# Why is the flexocoupling coefficient about $e/(4\pi\varepsilon_0 a)$, and why does its effect grow as 1/thickness?

**Question.** I am modelling a bent insulating film in a memory stack: a crystalline oxide of rock-salt structure, 10 nm thick, with an electrode on each face. The crystal has inversion symmetry, so uniform strain gives no polarisation, but a strain gradient can. My notes contain three statements:

- the flexocoupling coefficient is $f\sim e/(4\pi\varepsilon_0 a)$, or 1 to 10 V;
- the flexoelectric coefficient is $\mu=\varepsilon_0\chi f$;
- the film behaves like a piezoelectric with a coefficient of order $\mu/(ch)$, where $c$ is an elastic modulus and $h$ the thickness.

Can these be derived in two ways that do not lean on each other? I would also like numbers for my film and for NaCl.

---

**Answer.** The first route compares energies and then bends the film to obtain charge. The second balances forces on the ions of a spring crystal and then applies a field to obtain bending. Both give the $1/h$ law. The first gives the scale $e/(4\pi\varepsilon_0 a)$. The second gives a coefficient and a sign once the asymmetry of the springs is known, and it reaches the same scale under conditions stated there.

## Geometry and conventions

SI units are used, and $e>0$ is the elementary charge. The axes lie along the cube edges of the crystal, $z$ is normal to the film, and $z=0$ is its mid-plane. The film is bent about $y$ and is wide enough that $\varepsilon_{yy}=0$. The strains are small and

$$\varepsilon_{xx}=Gz,\qquad G=\frac{\partial\varepsilon_{xx}}{\partial z}.$$

The faces are free of normal stress. With cubic elastic constants, $\sigma_{zz}=c_{12}\varepsilon_{xx}+c_{11}\varepsilon_{zz}=0$, so

$$\varepsilon_{zz}=-\lambda Gz,\qquad \lambda=\frac{c_{12}}{c_{11}}.$$

The stress along the film is then $\sigma_{xx}=c'\varepsilon_{xx}$, with

$$c'=c_{11}-\frac{c_{12}^2}{c_{11}}.$$

The polarisation $P$ is positive along $+z$. The coefficient $\mu$ is defined by $P=\mu G$ at zero macroscopic field $E$. Here $f$ and $\mu$ belong to this bending geometry. Surface contributions to the polarisation are left out.

## Route 1: compare energies, then bend the film

### From $f$ to $\mu$

At a prescribed gradient and $E=0$, the part of the free-energy density that depends on $P$ is, to lowest order,

$$F=\frac{P^2}{2\varepsilon_0\chi}-fPG .$$

The product $PG$ is allowed in a centrosymmetric crystal because both factors change sign under inversion. Completing the square gives

$$F=\frac{(P-\varepsilon_0\chi fG)^2}{2\varepsilon_0\chi}-\frac{\varepsilon_0\chi f^2G^2}{2}.$$

The minimum lies at $P=\varepsilon_0\chi fG$. Hence

$$\boxed{\mu=\varepsilon_0\chi f}$$

The coefficient $f$ is a voltage, since $fG$ acts on $P$ as an electric field does.

### The size of $f$

Suppose that $e$, $\varepsilon_0$ and the lattice constant $a$ are the quantities that set $f$. Write $f\propto e^{\alpha}\varepsilon_0^{\beta}a^{\gamma}$ and compare the powers of kilogram, ampere and metre with those of the volt:

$$-\beta=1,\qquad \alpha+2\beta=-1,\qquad -3\beta+\gamma=2 .$$

The solution is $\alpha=1$, $\beta=-1$, $\gamma=-1$. The power of the second, $\alpha+4\beta=-3$, also agrees. Thus $f=C\,e/(\varepsilon_0 a)$, with $C$ a pure number.

An energy comparison supplies a scale for $C$. Extrapolate the coupling term to atomic magnitudes:

- A gradient $G_*=1/a$ changes the strain by one over one lattice constant.
- A charge $e$ displaced by $a$ in a volume $a^3$ gives $P_*=ea/a^3=e/a^2$.

The coupling energy in the volume $a^3$ has the magnitude

$$|f|P_*G_*a^3=|f|\,\frac{e}{a^2}\,\frac1a\,a^3=|f|e .$$

Distorting the ionic arrangement this strongly is taken to change its energy by about the Coulomb energy of two elementary charges a distance $a$ apart. Equating $|f|e$ with $e^2/(4\pi\varepsilon_0a)$ gives Kogan's estimate,

$$\boxed{|f|\sim f_K=\frac{e}{4\pi\varepsilon_0a}}$$

The corresponding flexoelectric coefficient is $|\mu|\sim\chi e/(4\pi a)$. The range from 10 V down to 1 V corresponds to lattice constants from 1.44 Å to 14.4 Å.

### The size law from bending

Short the electrodes, so that $E=0$, and bend the film. The strain at the upper face is $\varepsilon_s=Gh/2$, so

$$P=\mu G=\frac{2\mu}{h}\,\varepsilon_s .$$

The stress at that face is $\sigma_s=c'\varepsilon_s$. Define an equivalent direct piezoelectric coefficient as polarisation per surface stress:

$$\boxed{d_{\rm dir}=\frac{P}{\sigma_s}=\frac{2\mu}{c'h}}$$

This is of order $\mu/(ch)$. At fixed surface strain, a thinner film has a larger gradient, and this produces the factor $1/h$.

The open-circuit voltage scales differently. With no free charge on the electrodes, $\varepsilon_0E+P=0$, while $P=\varepsilon_0\chi(E+fG)$. Therefore

$$E=-\frac{\chi}{1+\chi}fG .$$

The potential of the upper face minus that of the lower is

$$V=-Eh=\frac{2\chi}{1+\chi}f\varepsilon_s .$$

At fixed surface strain this voltage does not depend on $h$.

## Route 2: balance forces, then apply a field

### The spring crystal

Take a rock-salt crystal of ions with charges $\pm e$. Central springs, unstretched in the undeformed crystal, represent all forces between ions at zero macroscopic field:

- $A$ joins each cation to its six nearest anions, at distance $a/2$;
- $B_+$ joins neighbouring cations, and $B_-$ neighbouring anions, at distance $a/\sqrt2$.

Let $B=B_++B_->0$ and $A>0$. The primitive cell has volume $a^3/4$. It contains two $A$ bonds along each axis, and two bonds of each like-ion kind in each of the planes $xy$, $yz$ and $zx$.

For uniform strains $\varepsilon_{xx}$ and $\varepsilon_{yy}$, an $A$ bond along $x$ stretches by $a\varepsilon_{xx}/2$. A like-ion bond in the $xy$ plane stretches by $a(\varepsilon_{xx}+\varepsilon_{yy})/(2\sqrt2)$. Summing the spring energies over the cell and differentiating twice gives

$$c_{11}=\frac{2(A+B)}{a},\qquad c_{12}=\frac Ba,\qquad \lambda=\frac{B}{2(A+B)} .$$

For these central springs $c_{44}=c_{12}$ as well, since both contain the same bond sum of $n_x^2n_y^2$, where $\mathbf n$ is the bond direction.

### Forces in the bent crystal

First let every ion follow the smooth displacement field of the bent film:

$$u_x=Gxz,\qquad u_y=0,\qquad u_z=-\frac G2x^2-\frac{\lambda G}{2}z^2 .$$

It gives the strains stated above and no shear strain $\varepsilon_{xz}$. Expand the field about any ion. The constant part exerts no force, and the linear part cancels between opposite neighbours. The quadratic part is the same about every ion, so it is enough to place one at the origin.

A neighbour in direction $\mathbf n$, joined by a spring $k$, exerts the force $k\,\mathbf n(\mathbf n\cdot\mathbf u)$. The $z$ components are as follows.

**Nearest neighbours.** The two ions at $z=\pm a/2$ each have $u_z=-\lambda Ga^2/8$. Together they give $-A\lambda Ga^2/4$. The other four give no $z$ force.

**Like ions in the $xz$ plane.** For the ion at $(p,0,q)a/2$, with $p,q=\pm1$,

$$u_x=\frac{pq\,Ga^2}{4},\qquad u_z=-\frac{(1+\lambda)Ga^2}{8}.$$

Since $\mathbf n=(p,0,q)/\sqrt2$, each contributes $B_\pm(1-\lambda)Ga^2/16$. The four give $B_\pm(1-\lambda)Ga^2/4$.

**Like ions in the $yz$ plane.** Here $u_z=-\lambda Ga^2/8$ and $u_x=0$. The four give $-B_\pm\lambda Ga^2/4$.

**Like ions in the $xy$ plane.** Their springs have no $z$ component.

The forces on a cation and on an anion are therefore

$$F_\pm=\frac{Ga^2}{4}\left[-A\lambda+B_\pm(1-2\lambda)\right].$$

Their sum vanishes for the value of $\lambda$ found above, so the bent crystal needs no external body force. What remains is a pair of opposite forces that displaces one sublattice against the other.

### Polarisation and coupling

Describe the inequality of the like-ion springs by

$$s=\frac{B_--B_+}{B_-+B_+}.$$

Since $\tfrac{1}{2}B(1-2\lambda)=A\lambda$, the force on a cation becomes

$$F_+=-\frac{s}{4}A\lambda Ga^2 .$$

Let the cations move by $w$ relative to the anions along $z$. Two $A$ springs pull each cation back, each with the force $-Aw$, so $w=\tfrac{1}{2}F_+/A$. The polarisation is $P=ew/(a^3/4)$, and

$$\boxed{\mu=\frac PG=-\frac{s\lambda e}{2a}}$$

For $s>0$, bending that stretches the upper half pushes the anions upwards, and $P$ points down.

The same springs set the susceptibility. A field $E$ pulls the cations with force $eE$ and the anions with $-eE$, so $w=\tfrac{1}{2}eE/A$. Using $A=a(c_{11}-2c_{12})/2$,

$$\chi=\frac{2e^2}{\varepsilon_0a^3A}=\frac{4e^2}{\varepsilon_0a^4(c_{11}-2c_{12})} .$$

The gradient acts on the ions as a field $F_+/e$ would. Setting this field equal to $fG$ gives $\mu=\varepsilon_0\chi f$ again, now from forces, and

$$\boxed{f=\frac{\mu}{\varepsilon_0\chi}=-\frac{2\pi s\lambda}{\chi}\,\frac{e}{4\pi\varepsilon_0a}}$$

To see when the coefficient is of order one, measure the elastic constant in Coulomb units, $c_{11}=g\,e^2/(4\pi\varepsilon_0a^4)$. Then

$$\frac{|f|}{f_K}=\frac{|s|\,g\,\lambda(1-2\lambda)}{8}.$$

The Kogan scale thus follows when the crystal's stiffness is set by Coulomb energies, with $g$ some tens, the two like-ion springs differ appreciably, and $\lambda$ is close to neither 0 nor 1/2. If they are equal, $s=0$ and $f=0$.

### The size law from an applied field

Now apply a field $E$ along $z$ and let the film bend freely. Since $P=\mu G$ at $E=0$, the electric enthalpy density contains $-\mu EG$. Per unit area of film, the terms that depend on $G$ are

$$H=\int_{-h/2}^{h/2}\frac{c'}{2}(Gz)^2\,dz-\mu EGh=\frac{c'h^3}{24}G^2-\mu EGh .$$

Here the further term $-\mu fhG^2/2$, which comes from eliminating $P$, has been dropped. It lowers the bending stiffness by the fraction $12\mu f/(c'h^2)$, evaluated below. Minimising $H$ gives

$$G=\frac{12\mu E}{c'h^2}.$$

The surface strain per unit field is an equivalent converse piezoelectric coefficient:

$$\boxed{d_{\rm conv}=\frac{Gh}{2E}=\frac{6\mu}{c'h}}$$

It is again of order $\mu/(ch)$. The factor 3 between $d_{\rm conv}$ and $d_{\rm dir}$ comes from their definitions: one uses the surface strain of a freely bending film, the other the surface stress of a film that is being bent.

## Numbers

For the model oxide I use an assumed lattice constant of 0.42 nm, assumed elastic constants $c_{11}=$ 300 GPa and $c_{12}=$ 100 GPa, and assumed ionic charges $\pm e$. Its susceptibility is that of the spring crystal, and it serves in both routes.

For NaCl the compiled values at 300 K are:

- $a=$ 5.64 Å (listed by Wikipedia);
- $c_{11}=$ 49.5 GPa, $c_{12}=$ 13.11 GPa and $c_{44}=$ 12.66 GPa (X. Wang et al. 2016);
- static dielectric constant 5.895 (Carl Andeen 1970).

Route 1 takes $\chi$ for NaCl from the dielectric constant. Route 2 takes it from the springs, again with assumed charges $\pm e$. In both crystals I use the assumed asymmetry $s=$ 1, which means springs between anions and none between cations. The thickness is 10 nm throughout, and the table gives magnitudes.

| Quantity | Model oxide | NaCl |
|---|---|---|
| $\chi$ used in route 1 | 3.73 | 4.89 |
| $\chi$ of the spring crystal | 3.73 | 4.92 |
| $g$ | 40.5 | 21.7 |
| $f_K$, route 1 (V) | 3.43 | 2.55 |
| $f$, route 2 (V) | 1.93 | 0.863 |
| $\mu$, route 1 (C/m) | 1.13 × 10⁻¹⁰ | 1.11 × 10⁻¹⁰ |
| $\mu$, route 2 (C/m) | 6.36 × 10⁻¹¹ | 3.76 × 10⁻¹¹ |
| $d_{\rm dir}$, route 1 (m/V) | 8.48 × 10⁻¹⁴ | 4.81 × 10⁻¹³ |
| $d_{\rm conv}$, route 2 (m/V) | 1.43 × 10⁻¹³ | 4.90 × 10⁻¹³ |

The unit m/V equals C/N, but $d_{\rm conv}$ must be divided by 3 before it is compared with $d_{\rm dir}$, since it is three times as large for the same $\mu$. In each crystal the two values of $f$ agree within a factor of four. The Kogan value lies between 1 and 10 V for both, while the spring value for NaCl falls below 1 V.

Thickness $h$ is varied in the plot of the equivalent direct coefficient $2|\mu|/(c'h)$, with $\mu$ taken from each route and the material constants and $s=$ 1 held fixed. On the logarithmic axes the four lines are parallel, each falling as $1/h$. Route 1 lies above route 2 in each crystal, and both NaCl lines lie above those of the oxide.

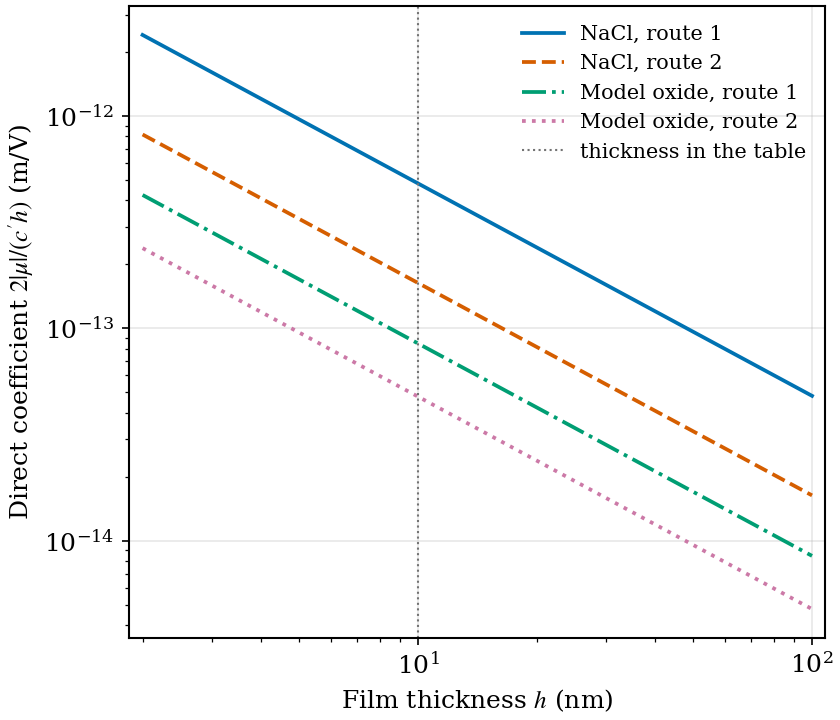

The dropped stiffness fraction in route 2 is 5.51 × 10⁻⁵ for the oxide and 8.46 × 10⁻⁵ for NaCl. For a surface strain of 0.1 %, the route 1 estimate of the open-circuit voltage is 5.41 mV for the oxide and 4.24 mV for NaCl, whatever the thickness.

## What each route assumes

**Both routes** assume small strains, linear response, a homogeneous film, continuum bending with $\varepsilon_{yy}=0$, and no surface contribution to $P$.

**Route 1** further assumes that:

1. one polarisation variable with the susceptibility $\chi$ describes the response;
2. $e$, $\varepsilon_0$ and $a$ set the scale of $f$;
3. the linear coupling may be extrapolated to $G_*=1/a$ and $P_*=e/a^2$, where its energy is comparable with $e^2/(4\pi\varepsilon_0a)$.

The third premise fixes a magnitude. It gives neither the sign of $f$ nor its numerical coefficient, and it cannot detect a cancellation such as the one at $s=0$.

**Route 2** makes no estimate of a Coulomb energy to obtain $\mu$. It assumes instead that:

1. the ions are rigid, carry charges $\pm e$, and have no electronic polarisation of their own;
2. unstretched central springs to first and second neighbours represent the forces at zero macroscopic field;
3. the asymmetry $s$ is known;
4. the dropped stiffness fraction is small compared with one.

The elastic constants and the susceptibility do not determine $s$, because they contain $B_+$ and $B_-$ through their sum alone. The route 2 values for NaCl are therefore those of a spring model fitted to its lattice constant, $c_{11}$ and $c_{12}$, with the value of $s$ put in by assumption.